# Designing a maximally flat two-ring add-drop filter

Dear Marta,

The silicon nitride double-ring filter reduces to two couplings: one between each ring and its bus, and one between the rings. Here is the design as a worked problem, with the derivation of each formula it uses.

## The problem

Two equal rings stand in series between two bus waveguides. Light enters on the first bus, crosses ring 1 and ring 2, and leaves at the drop port of the second bus. The data are:

- full passband width at half power: $B$ = 5 GHz;
- circumference of each ring: $L$ = 1.5 mm;
- assumed group index, constant over the band: $n_g$ = 2.0;
- offset of the optical carrier from the passband centre: 10 GHz;
- offset of a signal component inside the passband: 1 GHz.

The model rings are lossless, share one resonance frequency and carry light in one direction. The couplers are lossless and independent of frequency, and nothing enters the add port.

Find:

1. the bus decay rate and the mutual coupling rate for a maximally flat drop response;
2. the power couplings, first for weak coupling and then from the full round-trip equations;
3. the attenuation at the two offsets;
4. the effect of a middle coupler whose power coupling is 1.2 times its design value.

**Conventions.** Fields vary as $e^{-i\omega t}$. The detuning $d=\omega-\omega_0$ is an angular frequency, and $\delta=d/2\pi$ is the same offset in hertz. The energy of an isolated ring decays into its bus as $e^{-k_e t}$, so its amplitude decays at $k_e/2$. The mutual coupling rate $\mu$ multiplies amplitudes. "Maximally flat" means that $1/T$, expanded about the centre, has no quadratic term, where $T$ is the ratio of drop power to input power.

## 1. The two rates

Let $|a_1|^2$ and $|a_2|^2$ be the energies in the rings and $|s|^2$ the input power. The coupled-mode equations are

$$\dot a_1=-\left(i\omega_0+\tfrac{k_e}{2}\right)a_1+i\mu a_2+i\sqrt{k_e}\,s,$$

$$\dot a_2=-\left(i\omega_0+\tfrac{k_e}{2}\right)a_2+i\mu a_1 .$$

The output fields are $s+i\sqrt{k_e}\,a_1$ at the through port and $i\sqrt{k_e}\,a_2$ at the drop port. In the steady state each time derivative is $-i\omega$ times the amplitude, which gives

$$\left(\tfrac{k_e}{2}-id\right)a_1=i\mu a_2+i\sqrt{k_e}\,s,\qquad \left(\tfrac{k_e}{2}-id\right)a_2=i\mu a_1 .$$

Eliminating $a_1$ yields

$$a_2=\frac{-\mu\sqrt{k_e}\,s}{(k_e/2-id)^2+\mu^2}.$$

The drop transmission is therefore

$$T=\frac{k_e^2\mu^2}{\left(k_e^2/4+\mu^2-d^2\right)^2+k_e^2d^2}.$$

Expanding the denominator separates the powers of $d$:

$$T=\frac{k_e^2\mu^2}{d^4+\left(k_e^2/2-2\mu^2\right)d^2+\left(k_e^2/4+\mu^2\right)^2}. \tag{1}$$

The quadratic term vanishes when $2\mu^2=k_e^2/2$. For positive rates this means

$$\mu=\frac{k_e}{2}. \tag{2}$$

The numerator is then $k_e^4/4$, and so is the constant term of the denominator. Dividing by it leaves

$$T=\frac{1}{1+4d^4/k_e^4}. \tag{3}$$

The centre transmits fully, and the first departure from unity is of fourth order in $d$.

Half power requires $4d^4=k_e^4$, or $d=\pm k_e/\sqrt2$. The full angular width is thus $\sqrt2\,k_e$. Setting it equal to $2\pi B$ gives

$$k_e=\sqrt2\,\pi B .$$

For $B$ = 5 GHz the rates are

- $k_e$ = 2.22 × 10¹⁰ s⁻¹, or $k_e/2\pi$ = 3.54 GHz;
- $\mu$ = 1.11 × 10¹⁰ s⁻¹, or $\mu/2\pi$ = 1.77 GHz.

In terms of the passband width, equation (3) reads

$$T=\frac{1}{1+(2\delta/B)^4}. \tag{4}$$

## 2a. Power couplings for weak coupling

A coupler is specified by the fraction of power that it transfers in one pass: $K_b$ at each bus and $K_m$ between the rings. The rates follow from the round-trip time

$$\tau=\frac{n_gL}{c},$$

which is 10.0 ps here. The free spectral range is $F=1/\tau$ = 99.9 GHz.

In one round trip an isolated ring loses the fraction $K_b$ of its energy to the bus. To first order in $K_b$ this loss equals $k_e\tau$, so

$$K_b=k_e\tau .$$

In the same time the middle coupler adds $i\sqrt{K_m}$ times the amplitude of one ring to that of the other. To leading order this increment is $i\mu\tau$ times the amplitude, so

$$K_m=\mu^2\tau^2 .$$

Substituting $\mu=k_e/2$ gives the weak-coupling rule

$$K_m=\frac{K_b^2}{4}. \tag{5}$$

With the numbers inserted,

- $K_b$ = (2.22 × 10¹⁰ s⁻¹)(1.00 × 10⁻¹¹ s) = 0.222;
- $K_m$ = (0.222)²/4 = 0.0124.

## 2b. Power couplings from the round-trip equations

The first-order step can be removed by following the fields around the rings. Write $t_b=\sqrt{1-K_b}$ and $t_m=\sqrt{1-K_m}$ for the amplitudes that stay in their guide at a coupler. A transferred amplitude carries the factor $i\sqrt{K_b}$ or $i\sqrt{K_m}$. One circuit of a ring multiplies the field by $z=e^{i\varphi}$, with

$$\varphi=d\tau=\frac{2\pi\delta}{F}$$

measured from resonance. The middle coupler lies half a circuit from each bus coupler.

Let $A_1$ and $A_2$ be the ring fields just after the bus couplers, now normalised to power. One circuit gives

$$A_1=i\sqrt{K_b}\,s+t_bz\left(t_mA_1+i\sqrt{K_m}\,A_2\right),$$

$$A_2=t_bz\left(t_mA_2+i\sqrt{K_m}\,A_1\right).$$

The field that reaches the second bus coupler is $A_2/t_b$, so the drop field is $i\sqrt{K_b}\,A_2/t_b$. Solving the pair and using $t_m^2+K_m=1$ gives

$$T=\frac{K_b^2K_m}{\left|1-2t_bt_mz+t_b^2z^2\right|^2}.$$

To expand the denominator, divide the expression inside the modulus by $z$, which has unit modulus. It becomes

$$(1+t_b^2)\cos\varphi-2t_bt_m-i(1-t_b^2)\sin\varphi .$$

With $y=1-\cos\varphi$, its squared modulus is

$$(1+t_b^2-2t_bt_m)^2+4t_b\left[t_m(1+t_b^2)-2t_b\right]y+4t_b^2y^2. \tag{6}$$

Near resonance $y$ begins as $\varphi^2/2$. The quadratic term in $\varphi$ therefore vanishes when the square bracket does, which requires $t_m=2t_b/(1+t_b^2)$. Then

$$K_m=1-t_m^2=\left(\frac{1-t_b^2}{1+t_b^2}\right)^2=\left(\frac{K_b}{2-K_b}\right)^2. \tag{7}$$

For $K_b\to0$ this reduces to equation (5).

Under condition (7) the constant term of (6) equals $K_b^2K_m$, so the centre again transmits fully. Since $y=2\sin^2(\varphi/2)$, the response becomes

$$T=\frac{1}{1+16(1-K_b)(2-K_b)^2\sin^4(\varphi/2)/K_b^4}. \tag{8}$$

At the half-power edge $\delta=B/2$, so $\varphi/2=\pi B/2F$. Define

$$S=\sin\frac{\pi B}{2F},$$

which is 0.07851 here. Setting $T=1/2$ in equation (8) gives

$$\frac{K_b^2}{4\sqrt{1-K_b}\,(2-K_b)}=S^2. \tag{9}$$

The left side rises from zero without bound as $K_b$ goes from 0 to 1, so there is one solution. To find it, rewrite the condition as an iteration:

$$K_b\leftarrow 2S\left[\sqrt{1-K_b}\,(2-K_b)\right]^{1/2}.$$

Starting from the weak-coupling value 0.2223, three passes give 0.1966, 0.1996 and 0.1993. The root and the corresponding middle coupling are

- $K_b$ = 0.199;
- $K_m$ = [0.199/(2 − 0.199)]² = 0.0123.

These are the couplings to lay out for the model filter.

**What the weak-coupling pair would do.** Put $K_b$ = 0.222 and $K_m$ = 0.0124 into the round-trip response. The width at $T=1/2$ is 5.00 GHz, and the centre transmission is 0.9861. The reason for the incomplete transmission is visible in equation (7): at this $K_b$, flatness requires $K_m$ = 0.0156, which is larger than the value used. The square bracket in (6) is then positive, and the top is rounded.

## 3. Attenuation at the carrier and inside the passband

Equation (9) removes the couplings from equation (8). The flat response depends on the width and the free spectral range:

$$T=\frac{1}{1+\left[\dfrac{\sin(\pi\delta/F)}{\sin(\pi B/2F)}\right]^4}. \tag{10}$$

For $|\delta|\ll F$ and $B\ll F$, the sines may be replaced by their arguments, and equation (4) returns.

Define the attenuation as $10\log_{10}(1/T)$ in decibels. The two formulas give:

| Offset from centre (GHz) | Coupled-mode formula (4) (dB) | Round-trip formula (10) (dB) |
|---|---|---|
| 1 | 0.110 | 0.110 |
| 2.50 | 3.01 | 3.01 |
| 10 | 24.1 | 23.8 |
| 50.0 | 52.0 | 44.2 |

The last row lies midway between neighbouring resonances. There the numerator sine in (10) equals one, its largest value, so this row gives the greatest attenuation of the round-trip response. Equation (4) has no such ceiling because it contains a single resonance of each ring.

At the carrier offset, the round-trip formula predicts less attenuation than the coupled-mode formula. This follows from the decrease of $\sin x/x$ between 0 and $\pi$: beyond the passband edge, the ratio of sines in (10) is smaller than the ratio $2\delta/B$ in (4).

## 4. A middle coupler that is too strong

Keep $k_e$ fixed and let the middle power coupling be $\rho$ times its flat value. In the weak-coupling model $K_m$ is proportional to $\mu^2$, so

$$\mu^2=\frac{\rho k_e^2}{4}.$$

At $d=0$, equation (1) gives

$$T(0)=\frac{4\rho}{(1+\rho)^2}. \tag{11}$$

For $\rho>1$ the quadratic coefficient in (1) is negative. Setting the derivative of the denominator with respect to $d^2$ to zero gives

$$d^2=\mu^2-\frac{k_e^2}{4}=\frac{(\rho-1)k_e^2}{4}.$$

The passband now has two peaks. At each peak the denominator of (1) equals $k_e^2\mu^2$, so $T=1$. In hertz their separation is

$$\Delta\delta=\frac{k_e\sqrt{\rho-1}}{2\pi}=B\sqrt{\frac{\rho-1}{2}}. \tag{12}$$

For $\rho$ = 1.2 the centre transmission is 0.9917, a dip of 0.036 dB. The peaks are 1.58 GHz apart. As a check on the dip, the round-trip response with $K_b$ = 0.199 and $K_m$ = 1.2 × 0.0123 gives a centre transmission of 0.9916.

Equation (11) is unchanged when $\rho$ is replaced by $1/\rho$. The centre transmission alone therefore cannot tell you whether the middle coupler is too strong or too weak. The shape can: for $\rho>1$ there are two peaks, and for $\rho<1$ the quadratic coefficient in (1) is positive, which leaves one peak at the centre.

The curves for $\rho=2$ and $\rho=1/2$ meet at the centre, at $T$ = 0.889, but the first has a peak on either side and the second a single rounded top; the flat response, $\rho=1$, reaches full transmission there. Plotted is the coupled-mode response (1) against the offset $\delta$, with $k_e/2\pi$ held at 3.54 GHz.

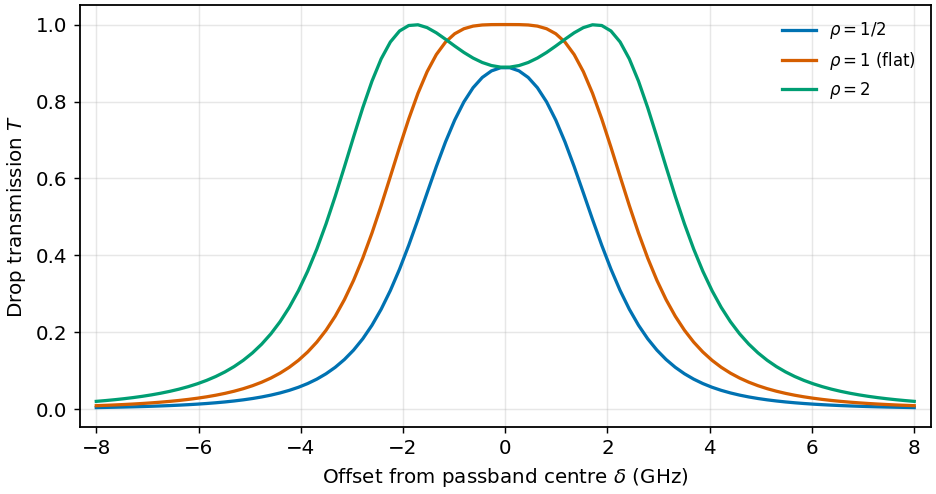

## Answers

| Quantity | Value |
|---|---|
| Bus energy decay rate $k_e$ | 2.22 × 10¹⁰ s⁻¹ |
| Mutual coupling rate $\mu=k_e/2$ | 1.11 × 10¹⁰ s⁻¹ |
| Weak-coupling estimate of $K_b$ | 0.222 |
| Weak-coupling estimate of $K_m$ | 0.0124 |
| Round-trip design value of $K_b$ | 0.199 |
| Round-trip design value of $K_m$ | 0.0123 |
| Carrier attenuation, round-trip response | 23.8 dB |
| Centre dip for $\rho$ = 1.2, coupled-mode response | 0.036 dB |

Jonas